# A running mode III crack built from one mode

A crack tip in an elastic slab is held at rest, loaded to five times its fracture energy, and released. How fast does it run? One square-root displacement mode, used once at rest and once in motion, answers this in closed form. Cover the lines after each **Predict** prompt until you have an answer.

## 1. The model and its conventions

Take a model alumina slab, linear elastic and isotropic, with assumed shear modulus $\mu$ = 150 GPa and assumed density $\rho$ = 4000 kg/m³. The displacement $w(x,y,t)$ points along $z$, parallel to the crack front, and does not depend on $z$. It obeys

$$w_{tt}=c^2\,(w_{xx}+w_{yy}),\qquad c=\sqrt{\mu/\rho}.$$

The shear wave speed of the model is $c$ = 6120 m/s.

The crack occupies the half-line $y=0$ behind its tip, and its faces carry no traction. Until $t=0$ the tip sits at the origin. Afterwards it sits at $x=vt$, with constant speed $0\le v<c$. Write

$$\beta=v/c,\qquad \alpha=\sqrt{1-\beta^2}.$$

The energy release rate $G$ is the energy flowing into the tip per unit area of crack advance. The fracture energy $R$ is the energy consumed per same unit area, both new faces together. Here $R$ is constant, with the assumed value 20 J/m².

With polar coordinates $r,\theta$ about the origin and $-\pi<\theta<\pi$, the field before release is the single mode

$$w=A\sqrt r\,\sin(\theta/2).$$

It solves Laplace's equation, vanishes ahead of the tip, and leaves the faces free of traction. The amplitude $A$ is set by the remote load, which is constant in time.

**Predict.** If the tip stood at $x=a$ instead, under the same remote load, would its static amplitude differ?

It would not. With $\zeta=x+iy$, the mode is $A\,\mathrm{Im}\sqrt{\zeta}$, and the shifted mode is $A\,\mathrm{Im}\sqrt{\zeta-a}$. Far away,

$$\sqrt{\zeta-a}=\sqrt{\zeta}-\frac{a}{2\sqrt{\zeta}}+\dots,$$

so both have the same growing part, which is the remote load. The static release rate $G_s$ is therefore the same at every crack length in this model.

## 2. The same mode in motion

Let $X=x-vt$. For a field that depends on $X$ and $y$ alone, $w_{tt}=v^2w_{XX}$, and the wave equation becomes

$$\alpha^2w_{XX}+w_{yy}=0.$$

**Predict.** Which change of variable turns this back into Laplace's equation?

Use $Y=\alpha y$. Define $s$ and $\varphi$ by $X=s\cos\varphi$ and $\alpha y=s\sin\varphi$. The moving mode is then

$$w=C\sqrt s\,\sin(\varphi/2),\qquad s=\sqrt{X^2+\alpha^2y^2}.$$

It too vanishes ahead of the tip and leaves the faces free of traction. One unknown remains, the amplitude $C$.

## 3. One matching condition fixes the amplitude

News of the release travels at speed $c$. Outside the circle $r=ct$ the field is still the static mode. Inside it, try the moving mode.

**Predict.** Two different functions must agree at every angle of the circle, yet there is one constant to adjust. Can this work?

Put $x=ct\cos\theta$ and $y=ct\sin\theta$. Then $X=ct(\cos\theta-\beta)$, and

$$s^2=(ct)^2\left[(\cos\theta-\beta)^2+(1-\beta^2)\sin^2\theta\right]=(ct)^2(1-\beta\cos\theta)^2.$$

Hence

$$s-X=ct\,(1+\beta)(1-\cos\theta).$$

Since $\sqrt s\,|\sin(\varphi/2)|=\sqrt{(s-X)/2}$, and both modes are odd in $y$, the moving mode on the circle is

$$C\sqrt{1+\beta}\,\sqrt{ct}\,\sin(\theta/2).$$

The angular dependence is that of the static mode, so the fields match at every angle if

$$C=\frac{A}{\sqrt{1+\beta}}.$$

The momentum balance at the front must hold as well. Let square brackets denote a jump across the circle. Continuity of $w$ along the expanding front gives $[w_t]=-c[w_r]$. Momentum balance demands $\mu[w_r]+\rho c[w_t]=0$. Together they read $(\mu-\rho c^2)[w_r]=0$, which holds because $\rho c^2=\mu$. At $t=0$ the circle has zero radius, so the initial static state is also met.

## 4. Energy flowing into the tip

Surround the tip by a small contour that moves with it, with outward normal $(n_x,n_y)$ and line element $d\ell$. Energy enters through the work of the stresses and through the material swept up by the contour. Using $w_t=-vw_X$ and dividing the inflow by $v$ gives

$$G=\mu\oint\left[\frac{n_x}{2}\left(w_y^2-\alpha^2w_X^2\right)-n_y\,w_Xw_y\right]d\ell.$$

For $v=0$ this is the static release rate, the limit of the same expression.

Choose the contour $s=$ constant. On it,

$$w_X=-\frac{C}{2\sqrt s}\sin\frac{\varphi}{2},\qquad w_y=\frac{\alpha C}{2\sqrt s}\cos\frac{\varphi}{2},$$

$$n_x\,d\ell=\frac{s\cos\varphi}{\alpha}\,d\varphi,\qquad n_y\,d\ell=s\sin\varphi\,d\varphi.$$

**Predict.** How does the integrand vary with $\varphi$?

It does not vary:

$$\frac{\mu\alpha C^2}{8}\left(\cos^2\varphi+\sin^2\varphi\right)=\frac{\mu\alpha C^2}{8}.$$

Integration from $-\pi$ to $\pi$ gives

$$G=\frac{\pi}{4}\mu\alpha C^2,\qquad G_s=\frac{\pi}{4}\mu A^2.$$

Insert the matched amplitude:

$$\frac{G}{G_s}=\frac{\sqrt{1-\beta^2}}{1+\beta}=\sqrt{\frac{1-v/c}{1+v/c}}.$$

Two reductions are at work. At a fixed distance behind the tip, the slip between the faces is lower than in the static mode by the factor $C/A=1/\sqrt{1+\beta}$. At a fixed distance ahead, the stress $\mu w_y$ is lower by $\alpha C/A=\sqrt{1-\beta}$. Their product is $G/G_s$.

## 5. The equation of motion

The tip runs at the speed for which supply equals demand, $G=R$. Squaring gives

$$\frac{R^2}{G_s^2}=\frac{1-\beta}{1+\beta}
\quad\Longrightarrow\quad
\frac vc=\frac{G_s^2-R^2}{G_s^2+R^2},\qquad G_s\ge R.$$

**Predict.** For $G_s=5R$, is the speed above or below nine tenths of $c$?

$$\frac vc=\frac{5^2-1}{5^2+1}=\frac{12}{13}.$$

That is 0.9231, above nine tenths. In the model slab:

| Quantity | Value |
|---|---|
| Static release rate $G_s$ | 100 J/m² |
| Crack speed $v$ | 5650 m/s |
| Slip factor $1/\sqrt{1+\beta}$ | 0.721 |
| Stress factor $\sqrt{1-\beta}$ | 0.277 |
| Product of the two factors | 0.200 |
| Slip 1 mm behind the tip, static mode | 1840 nm |
| Slip 1 mm behind the tip, moving mode | 1330 nm |

The product equals $R/G_s=1/5$, as the balance requires.

The slab has edges. Let the nearest one lie at an assumed distance $L$ = 10 mm from the initial tip. Until $t=L/c$, which is 1630 ns, the circle has not reached an edge, and the solution for the unbounded body applies. During this time the crack advances by $\beta L$ = 9.23 mm.

## 6. An energy audit without a tip contour

The result can be checked by bookkeeping over a whole disc. Fix a disc of radius $cT$ about the initial tip. Until time $T$ its rim is at rest, so no work passes through it.

**Predict.** What must the loss of energy inside the disc equal?

It must equal $G\,vT$ per unit length of crack front, the energy absorbed by the tip.

Before release, the strain energy density is $\mu A^2/(8r)$, so the disc holds

$$E_0=\int_{-\pi}^{\pi}\!\int_0^{cT}\frac{\mu A^2}{8r}\,r\,dr\,d\theta=\frac{\pi}{4}\mu A^2cT=G_s\,cT.$$

At time $T$, strain and kinetic energy together have the density

$$\frac{\mu C^2}{8s}\left(1-\beta^2\cos\varphi\right),$$

and the area element is $s\,ds\,d\varphi/\alpha$. From Section 3, the rim satisfies $s+\beta X=\alpha^2cT$, so there $s=\alpha^2cT/(1+\beta\cos\varphi)$. Therefore

$$E_1=\frac{\mu\alpha C^2cT}{8}\int_{-\pi}^{\pi}\frac{1-\beta^2\cos\varphi}{1+\beta\cos\varphi}\,d\varphi.$$

Write the numerator as $(1+\beta)-\beta(1+\beta\cos\varphi)$ and use $\int_{-\pi}^{\pi}d\varphi/(1+\beta\cos\varphi)=2\pi/\alpha$:

$$E_1=G\,cT\left(\frac{1+\beta}{\alpha}-\beta\right)=G_s\,cT-G\,vT.$$

The loss is $E_0-E_1=G\,vT$, as required.

For $T=L/c$ in the model slab, the disc starts with 1 J per metre of front. The tip absorbs 0.185 J/m, and 0.815 J/m remains in the disc as strain and kinetic energy.

## 7. Comparison with the general statement

The Kostrov–Eshelby result covers a semi-infinite mode III crack in an unbounded, isotropic, linear elastic body. The crack starts from static equilibrium, the loads are independent of time, and $v<c$. With $a$ the current tip position, it states

$$G=G_s(a)\sqrt{\frac{1-v/c}{1+v/c}},\qquad v=\frac{da}{dt}.$$

The one-mode model is the case of constant $G_s$, and it yields the identical factor. The table compares the numerical root of the model's balance, $\sqrt{1-\beta^2}/(1+\beta)=R/G_s$, with the general speed formula.

| $G_s/R$ | $v/c$, root of model balance | $v/c$, general formula |
|---|---|---|
| 2 | 0.6000 | 0.6000 |
| 5 | 0.9231 | 0.9231 |
| 10 | 0.9802 | 0.9802 |

The general statement adds freedom: $G_s$ may depend on $a$, and $R$ may depend on position. Setting $G=R$ gives a first-order equation for $a(t)$, with no term in $d^2a/dt^2$.

**Predict.** The crack driven at $G_s=5R$ enters a region where the fracture energy is $2R$, while $G_s$ stays the same. What happens to its speed?

The ratio of drive to fracture energy drops to $5/2$. Since the equation contains no acceleration, the speed changes at the boundary itself, from $12c/13$ to

$$v=\frac{(5/2)^2-1}{(5/2)^2+1}\,c=\frac{21}{29}\,c.$$

In the model slab this is 4430 m/s. Doubling the fracture energy lowers the speed by the factor 0.784, which is greater than one half.

Setting $G=R$ turns the ratio of static release rate to fracture energy directly into a speed, and the plot shows $v/c$ against this ratio, with the two regions of the last example marked at 5 and 5/2. The curve climbs steeply from rest at $G_s=R$ and then flattens below the shear wave speed, so halving the ratio from 5 to 5/2 takes away much less than half of the speed.

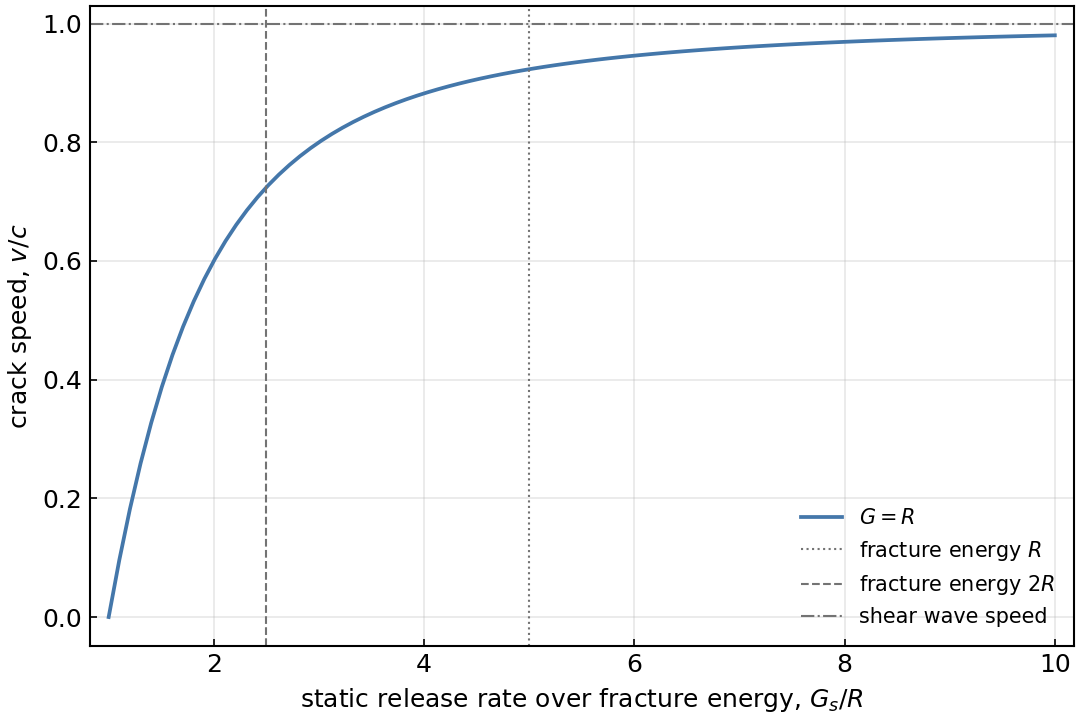

